Porosity of a partly cured hydrogen silsesquioxane film from its invariant and critical angle

The invariant of small-angle X-ray scattering measures the mean square fluctuation of the scattering length density, and the critical angle measures its mean. For empty pores in uniform walls the two together give the porosity and the wall density.

Problem

A hydrogen silsesquioxane film on a substrate has been partly cured. The readings below are made for this exercise and rounded as data are. The X-ray wavelength, taken as free of error, is λ = 0.154 nm. Reflectivity gives the critical angle of the film, measured from its surface, as θ_c = 3.04 mrad with a standard error of 0.02 mrad. Transmission scattering, after subtraction of substrate and background, gives the differential cross-section per unit film volume, I(q), with q = (4π/λ) sin(half the scattering angle):

q (nm⁻¹)    I (cm⁻¹)
0.4    144
0.8    57.6
1.2    23.1
2.0    4.66
3.0    1.12
4.0    0.371

Each intensity has an independent relative standard error e = 2.0 %. The absolute scale, which includes the film thickness, has a further relative standard error s = 3.0 % common to all six. Find the porosity φ, the correlation length ξ and the electron density of the walls, with their errors.

Premises

The pores are empty, with scattering length density zero, and the walls have one density ρ_w. The pore structure is statistically isotropic and uniform through the film, and ξ is small against the film thickness. Absorption and dispersion corrections are left out, so each electron contributes the classical electron radius r_e. The density correlation is taken to decay as exp(−r/ξ).

Step 1: the two measured averages

Let δρ be the deviation of the local scattering length density from its mean, and let Γ(r) = ⟨δρ(0) δρ(r)⟩. The intensity is the Fourier transform of Γ:

I(q) = ∫ Γ(r) exp(−i q·r) d³r.

The inverse transform at r = 0 is Γ(0) = (2π)⁻³ ∫ I d³q. For an isotropic structure d³q becomes 4πq² dq, so the invariant is

Q = ∫₀^∞ q² I(q) dq = 2π² Γ(0).

A fraction φ of the volume has density 0 and a fraction 1 − φ has density ρ_w. The mean is therefore ρ_av = (1 − φ)ρ_w, and the variance is

Γ(0) = (1 − φ)ρ_w² − (1 − φ)²ρ_w² = φ(1 − φ)ρ_w².

In reflection, the normal wave vector k outside the film and k′ inside it obey k′² = k² − 4πρ_av. At the critical angle k′ = 0. With q_c = 2k = (4π/λ) sin θ_c this gives

ρ_av = q_c²/(16π).

Step 2: eliminating the wall density

Dividing Q = 2π²φ(1 − φ)ρ_w² by 2π²ρ_av² = 2π²(1 − φ)²ρ_w² cancels ρ_w:

g ≡ Q/(2π²ρ_av²) = φ/(1 − φ).

Hence

φ = g/(1 + g),  ρ_w = ρ_av(1 + g).

Step 3: the invariant from the data

For Γ(r) = Γ(0) exp(−r/ξ) the Fourier transform is

I(q) = I₀/(1 + q²ξ²)²,  I₀ = 8πξ³Γ(0).

Its integral gives Q = πI₀/(4ξ³). The form becomes a straight line when y = I^(−1/2) is plotted against x = q²:

y = a + bx,  a = I₀^(−1/2),  b = ξ²a.

In the fit, I is counted in cm⁻¹ and q in nm⁻¹, so that a and b are pure numbers. Since dy/y = −dI/(2I), the standard error of y is ey/2. The weighted least-squares line minimises

Σ (y − a − bx)²/y² = Σ [1 − √I (a + bx)]².

With S₀ = ΣI, S₁ = ΣIx, S₂ = ΣIx², T₀ = Σ√I, T₁ = Σ√I x and D = S₀S₂ − S₁², the minimum lies at

a = (T₀S₂ − T₁S₁)/D,  b = (S₀T₁ − S₁T₀)/D.

The data give a = 0.06790 and b = 0.09815. The sum of squared residuals, each divided by its standard error, is 1.9. Its expected value for six points and two fitted parameters is 4, so the scatter about the line is below the expected value. The correlation length is

ξ = √(b/a) = 1.20 nm.

Substituting I₀ = 1/a² and ξ² = b/a into Q gives

Q = π/(4 a^(1/2) b^(3/2)) = 98.0 cm⁻¹ nm⁻³ = 9.80 × 10⁻⁶ nm⁻⁴.

Step 4: porosity and walls

The critical angle gives q_c = 0.248 nm⁻¹ and ρ_av = 0.00122 nm⁻². Then g = 0.331, and

φ = 0.249,
ρ_w = 0.00163 nm⁻²,
n_w = ρ_w/r_e = 578 electrons per nm³.

No composition or mass density of the walls has entered.

Step 5: how the errors carry through

All errors are carried to first order, with the fit weights held fixed. The fit has the covariances

var a = e²S₂/(4D),  var b = e²S₀/(4D),  cov(a, b) = −e²S₁/(4D).

Since d ln Q = −da/(2a) − 3 db/(2b), the independent intensity errors contribute

v = (e²/4D) [S₂/(4a²) + 9S₀/(4b²) − 3S₁/(2ab)]

to the variance of ln Q. A common scale factor multiplies Q by itself, so the relative error of Q is

ε_Q = √(v + s²) = 3.12 %.

The relative error of q_c is ε_c = δθ_c/tan θ_c = 0.658 %. Because ρ_av varies as q_c², g varies as Q/q_c⁴. From dφ = dg/(1 + g)² = φ(1 − φ) dg/g it follows that

dφ = φ(1 − φ) (dQ/Q − 4 dq_c/q_c).

For independent errors of Q and q_c,

σ_φ = φ(1 − φ) √(ε_Q² + 16ε_c²) = 0.008.

The wall density follows from ρ_w = ρ_av + Q/(2π²ρ_av):

dρ_w/ρ_w = φ dQ/Q + 2(1 − 2φ) dq_c/q_c.

Its relative standard error is √[φ²ε_Q² + 4(1 − 2φ)²ε_c²] = 1.02 %, or 5.9 electrons per nm³ in n_w. At φ = 1/2 the second coefficient vanishes, and the wall density then does not depend on the critical angle to first order.

For the correlation length, d ln ξ = (db/b − da/a)/2. A common scale factor changes a and b in the same ratio and leaves ξ unchanged. The relative variance of ξ is therefore

(e²/16D) [S₂/a² + S₀/b² + 2S₁/(ab)],

which gives σ_ξ = 0.0089 nm.

Step 6: the extrapolated part

The integral for Q extends beyond the last reading, at q_m = 4.0 nm⁻¹. With X = q_m ξ, the fitted form places the fraction

f = (2/π) [π/2 − arctan X + X/(1 + X²)] = 0.26

of Q above q_m. If the true intensity there exceeds the fitted form by a relative amount η, with the rest of the curve unchanged, Q rises by the fraction fη. The porosity then rises by φ(1 − φ)fη to first order. For an assumed η = 10 % the shift is 0.005. This model error is separate from σ_φ.

The plot below shows q²I(q) for the six readings and for the fitted form, with a = 0.06790 and b = 0.09815 held fixed. The area under the whole curve is Q, and the part to the right of q_m is supplied by the fitted form alone. This tail falls slowly and continues beyond the plotted range.

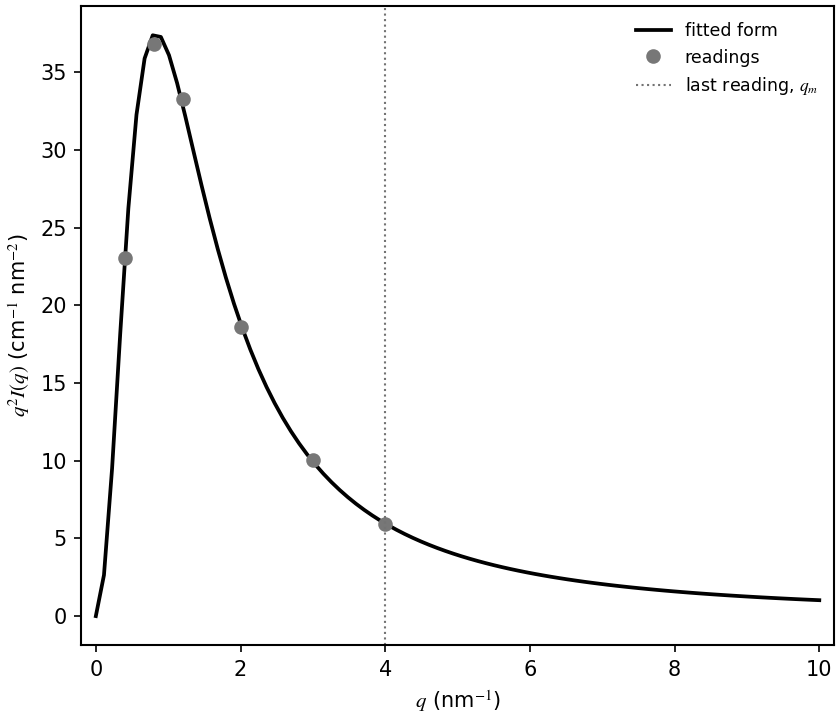

Result

φ = 0.249 ± 0.008
ξ = 1.20 ± 0.0089 nm
n_w = 578 ± 5.9 electrons per nm³

The uncertainties are standard errors under the stated premises.